# Temperature tolerance for uniform caustic thinning: one face or two

I want the temperature difference that a wafer may carry during a damage etch in KOH when its thickness has to stay uniform. My first attempt is recorded below and marked as wrong. It mixes the removal from one face with the thickness lost from both.

## Etch, symbols and premises

The wafer is silicon, immersed with both faces exposed. The etch is a gentle one: it takes $h=$ 2 µm from **each face** at 60 °C, which is $T=$ 333.15 K. The starting thickness is $w_0=$ 775 µm.

I use these symbols throughout:

- $h$ is the depth removed from one face at the mid temperature $T$.
- $L$ is the thickness loss at a given position, summed over both faces.
- $\Delta T$ is the temperature of the hottest position on the wafer minus that of the coldest, and $T$ lies midway between the two.
- $\tau$ is the largest permitted range of $L$ over the wafer, that is, its largest value minus its smallest. I set $\tau=$ 0.1 µm.

The premises are:

1. The etch is reaction-limited. Each face recedes at the rate $r(T)=A\,e^{-E_a/k_BT}$, with the same constants $A$ and $E_a$ on both faces, at every position and at all times.
2. The temperature pattern stays fixed relative to the wafer for the whole etch.
3. Front and back have the same temperature at a given position.
4. Every position is etched for the same time $t_e$.
5. The faces are nearly parallel planes, so each depth removed counts in full as thickness lost. The rim is left out.

For the activation energy I take an assumed value, $E_a=$ 0.6 eV. The temperature tolerances below are therefore those of a model etch with this $E_a$.

## Wrong attempt: do not use this answer

The depth removed in the time $t_e$ is

$$h(T)=A\,t_e\,e^{-E_a/k_BT}. \tag{W1}$$

Its derivative with respect to temperature is

$$\frac{dh}{dT}=\frac{hE_a}{k_BT^2}. \tag{W2}$$

The etch removes $h$, so the wafer is left with the thickness

$$w=w_0-h. \tag{W3}$$

A temperature difference $\Delta T$ then gives a thickness range

$$\delta w=\frac{hE_a}{k_BT^2}\,\Delta T. \tag{W4}$$

I set this range equal to $\tau$ and solve:

$$\Delta T_{\text{wrong}}=\frac{k_BT^2\,\tau}{hE_a}. \tag{W5}$$

With the values above, the wrong answer is 0.797 K.

## The symptom

### A mask that changes nothing

I cover the back face with a mask that stops the etch there and leave the front face as it was. The wafer now loses $h$ at each position, and its thickness range comes from the front face alone. Equations (W3) to (W5) describe this masked wafer correctly.

Now I take the mask off. The back face etches too, and by premise 3 it etches deeper at the same positions where the front face etches deeper. The thickness range has to grow, so the permitted temperature difference has to shrink. Yet (W5) contains nothing that registers the mask and returns the same 0.797 K for both wafers. A formula that gives one answer for these two cases cannot be right for both.

### A depth account at the two extreme positions

I can also put the wrong answer back into the full Arrhenius law, without linearising, and count the material at the hottest and the coldest position. Let $h_+$ and $h_-$ be the depths removed from one face at these two places.

| Position | Removed from one face (µm) | Removed from both faces (µm) | Thickness left (µm) |
|---|---|---|---|
| hottest | 2.051 | 4.101 | 770.899 |
| coldest | 1.951 | 3.901 | 771.099 |

The thickness range is $2(h_+-h_-)=$ 0.200 µm. The limit was 0.1 µm. The temperature difference that was meant to use up the tolerance produces twice the permitted range.

## The faulty line

The fault is in (W3). The symbol $h$ was introduced as the depth removed from one face, and (W3) uses it as the thickness lost by the wafer. With both faces exposed, the line has to read

$$w=w_0-2h .$$

Lines (W1) and (W2) are sound. They concern one face, and they stay true for one face. Line (W4) is a correct consequence of (W3), so it passes the fault on, and (W5) turns a missing factor of 2 in the thickness range into an extra factor of 2 in the permitted temperature difference.

The slip stays hidden as long as I work with relative changes. Since $L=2h$,

$$\frac{1}{L}\frac{dL}{dT}=\frac{1}{h}\frac{dh}{dT}=\frac{E_a}{k_BT^2}.$$

The relative sensitivity is 6.27 percent per kelvin for one face and for the whole wafer alike. The factor of 2 enters when this relative change is multiplied by a length and compared with a tolerance, which is also a length. Both lengths must then refer to the same thing.

## Mended derivation

### Thickness loss at the extreme positions

The hottest and coldest positions have the temperatures

$$T_\pm=T\pm\frac{\Delta T}{2}.$$

Dividing the Arrhenius law at $T_\pm$ by the same law at $T$ removes $A$ and $t_e$:

$$h_\pm=h\exp\!\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_\pm}\right)\right].$$

The difference of the reciprocals is

$$\frac1T-\frac1{T_\pm}=\frac{T_\pm-T}{T\,T_\pm}=\pm\frac{\Delta T}{2\,T\,T_\pm},$$

and so

$$h_\pm=h\exp\!\left[\pm\frac{E_a\,\Delta T}{2k_BT\,(T\pm\Delta T/2)}\right]. \tag{1}$$

The rate rises with temperature, so the largest loss occurs at the hottest position and the smallest at the coldest. Both faces contribute, and the range of the thickness loss is

$$D(\Delta T)=2\,(h_+-h_-). \tag{2}$$

### The linear law

Reversing the sign of $\Delta T$ exchanges $h_+$ and $h_-$, so $D$ is an odd function of $\Delta T$. Its expansion has a linear term, no quadratic term, and then a cubic one. To first order the exponents in (1) are $\pm E_a\Delta T/(2k_BT^2)$, which gives

$$h_+-h_-\simeq\frac{hE_a}{k_BT^2}\,\Delta T \tag{3}$$

for one face, and

$$D\simeq\frac{2hE_a}{k_BT^2}\,\Delta T \tag{4}$$

for the wafer thickness. In this etch the first sensitivity is 125 nm per kelvin and the second is 251 nm per kelvin.

### The permitted temperature difference

The condition $D=\tau$ gives

$$\boxed{\Delta T_{\max}=\frac{k_BT^2\,\tau}{2hE_a}} \tag{5}$$

and the value 0.399 K.

To test the linear step I solve $D(\Delta T)=\tau$ with the full expressions (1) and (2). As $\Delta T$ grows, $h_+$ rises and $h_-$ falls, so there is a single positive root below $2T$. It agrees with (5) to better than one part in ten thousand.

### The masked wafer again

The mended account has to tell the masked wafer from the bare one. Let $\Delta T_f$ and $\Delta T_b$ be the temperature differences between the same two positions, taken on the front and on the back. If both faces etch, the difference in thickness loss between these positions is, to first order,

$$\delta L=\frac{hE_a}{k_BT^2}\left(\Delta T_f+\Delta T_b\right).$$

With $\Delta T_f=\Delta T_b=\Delta T$ this is (4). With the back masked, the second term drops out and (3) remains. Removing the mask now doubles the thickness range and halves the permitted temperature difference, so the symptom is gone.

Removing the mask is the step drawn here: the range of the thickness loss from the full expression (1) is plotted against $\Delta T$ for the bare and the masked wafer, with $h=$ 2 µm, a mid temperature of 60 °C and $E_a=$ 0.6 eV held fixed. The bare wafer reaches the tolerance $\tau=$ 0.1 µm at 0.399 K, the masked one only at 0.797 K. At this second limit, the curve for the bare wafer stands at twice the tolerance.

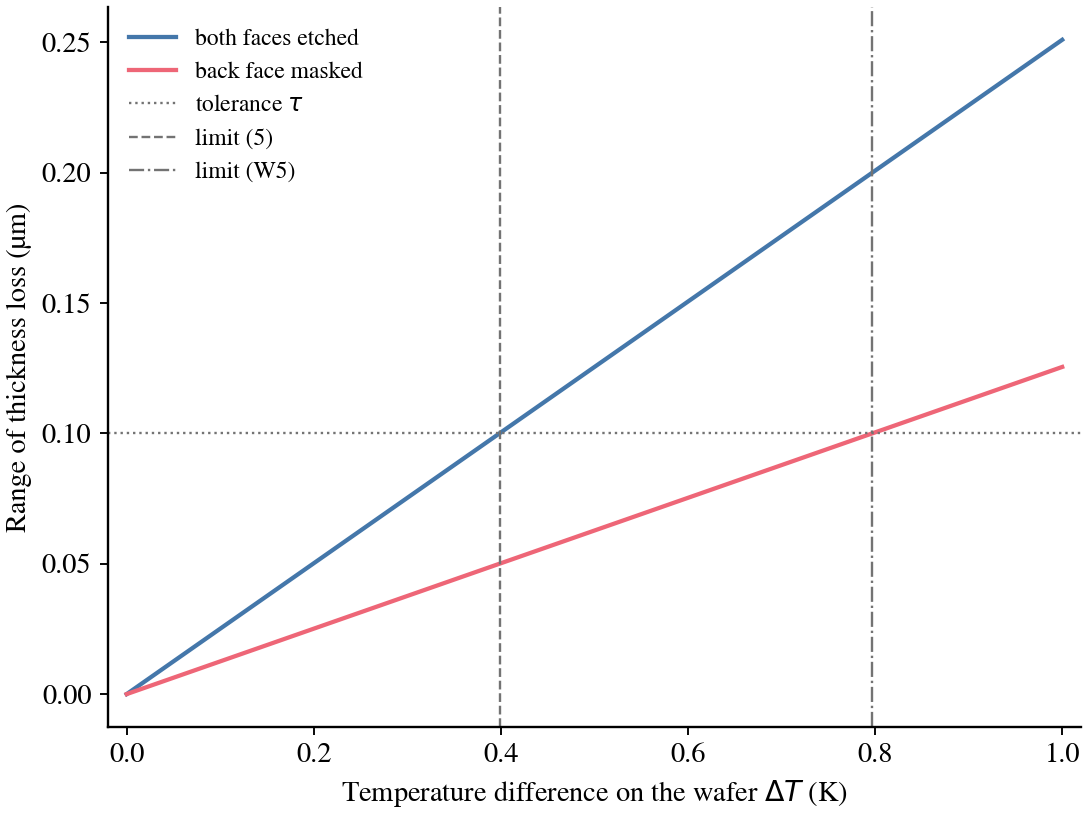

## Which removal goes with which tolerance

Under premise 3 the two faces contribute equally to the thickness range. A tolerance $\tau$ on thickness therefore leaves $\tau/2$ for the depth range of each face. The permitted temperature difference is $k_BT^2/E_a$ times a tolerance divided by a removal, and there are four ways to fill in that quotient:

| Tolerance used | Removal used | Result relative to (5) |
|---|---|---|
| thickness, $\tau$ | both faces, $2h$ | 1 |
| one face, $\tau/2$ | one face, $h$ | 1 |
| thickness, $\tau$ | one face, $h$ | 2 |
| one face, $\tau/2$ | both faces, $2h$ | 1/2 |

The first two rows are consistent. The third is my wrong attempt. The fourth is the same confusion in the other direction, and it demands a temperature uniformity twice as tight as the tolerance requires.

## From the wafer to the bath

Equation (5) limits the temperature difference on the wafer surface. To turn it into a limit for the bath, I need the heat flow between the two.

### Heat balance of the wafer

Let the bath temperature vary linearly along one diameter, in the same way on both sides of the wafer, with a difference $\Delta T_{\text{bath}}$ between the ends of that diameter. The wafer is a disc of radius $R=$ 150 mm. I assume a heat transfer coefficient $\alpha=$ 500 W/(m² K) on each face, a steady state, no heat flow through the rim and no heat released by the reaction. For the thermal conductivity of silicon I use the compiled value $\kappa=$ 130 W/(m K) (Ioffe Institute, temperature not stated) and assume that it holds at the etch temperature. The thickness in the heat balance is kept at $w_0$.

With a temperature $T_w$ that is constant through the thickness, lateral conduction balances the exchange at the two faces:

$$\kappa w_0\nabla^2T_w=2\alpha\,(T_w-T_{\text{bath}}),\qquad \lambda=\sqrt{\frac{\kappa w_0}{2\alpha}} .$$

The factor of 2 appears here for the same reason as in (4): both faces take part. The length $\lambda$ is 10.0 mm.

In polar coordinates the bath profile is $T_{\text{bath}}=T+\Delta T_{\text{bath}}\,\rho\cos\varphi/(2R)$. The solution that is finite at the centre and has zero slope at the rim is

$$T_w=T+\frac{\Delta T_{\text{bath}}}{2R}\cos\varphi\left[\rho-\lambda\,\frac{I_1(\rho/\lambda)}{I_1'(R/\lambda)}\right],$$

where $I_0$ and $I_1$ are modified Bessel functions and $I_1'(z)=I_0(z)-I_1(z)/z$. Since $I_1'$ increases with its argument, the bracket grows out to the rim, and the extreme temperatures lie at the two ends of the diameter. With $z=R/\lambda$ their difference is

$$\Delta T=G\,\Delta T_{\text{bath}},\qquad G=1-\frac{I_1(z)}{z\,I_0(z)-I_1(z)} . \tag{6}$$

The fraction is positive because its denominator equals $z\,I_1'(z)$. Conduction in the wafer thus makes the surface difference smaller than the bath difference. In this model $G=$ 0.931, and the permitted bath difference is $\Delta T_{\max}/G=$ 0.428 K.

### Do the two faces share one temperature?

Premise 3 can be tested in the same model. Suppose the liquid on one side is warmer than on the other, and heat flows straight through the wafer. Two surface resistances $1/\alpha$ and the resistance $w_0/\kappa$ of the silicon are in series, so the two faces differ by the fraction

$$\frac{w_0/\kappa}{w_0/\kappa+2/\alpha}=\frac{B}{B+2},\qquad B=\frac{\alpha w_0}{\kappa},$$

of the difference between the liquids. For a bath difference of one kelvin, the faces differ by 1.49 mK. Even then the faces have nearly the same temperature, and their contributions to the thickness loss add as in (4).

## Size of the error in this etch

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Thickness loss booked at $T$ (µm) | 2 | 4 |
| Permitted relative range of the loss (percent) | 5 | 2.50 |
| Permitted difference on the wafer (K) | 0.797 | 0.399 |
| Permitted difference in the bath (K) | 0.856 | 0.428 |
| Thickness range that results (µm) | 0.200 | 0.100 |

The wrong attempt permits 0.399 K too much on the wafer, an error of 100 percent of the right value. A wafer etched at that limit exceeds its thickness tolerance by 0.100 µm.

The ratio of (W5) to (5) is 2 and contains neither $E_a$ nor $T$, $h$ or $\tau$. My assumed activation energy therefore sets the two temperature differences, but not the factor between them. The factor $G$ cancels in the same way when I compare the two bath limits.

Equation (5) also shows which etch the wrong limit would suit. At fixed $T$, $E_a$ and $\tau$, the product $h\,\Delta T_{\max}$ is constant. Twice the temperature difference is permitted if each face loses half as much, 1 µm. The wafer then loses 2 µm of thickness in total, which is the loss that (W3) had booked.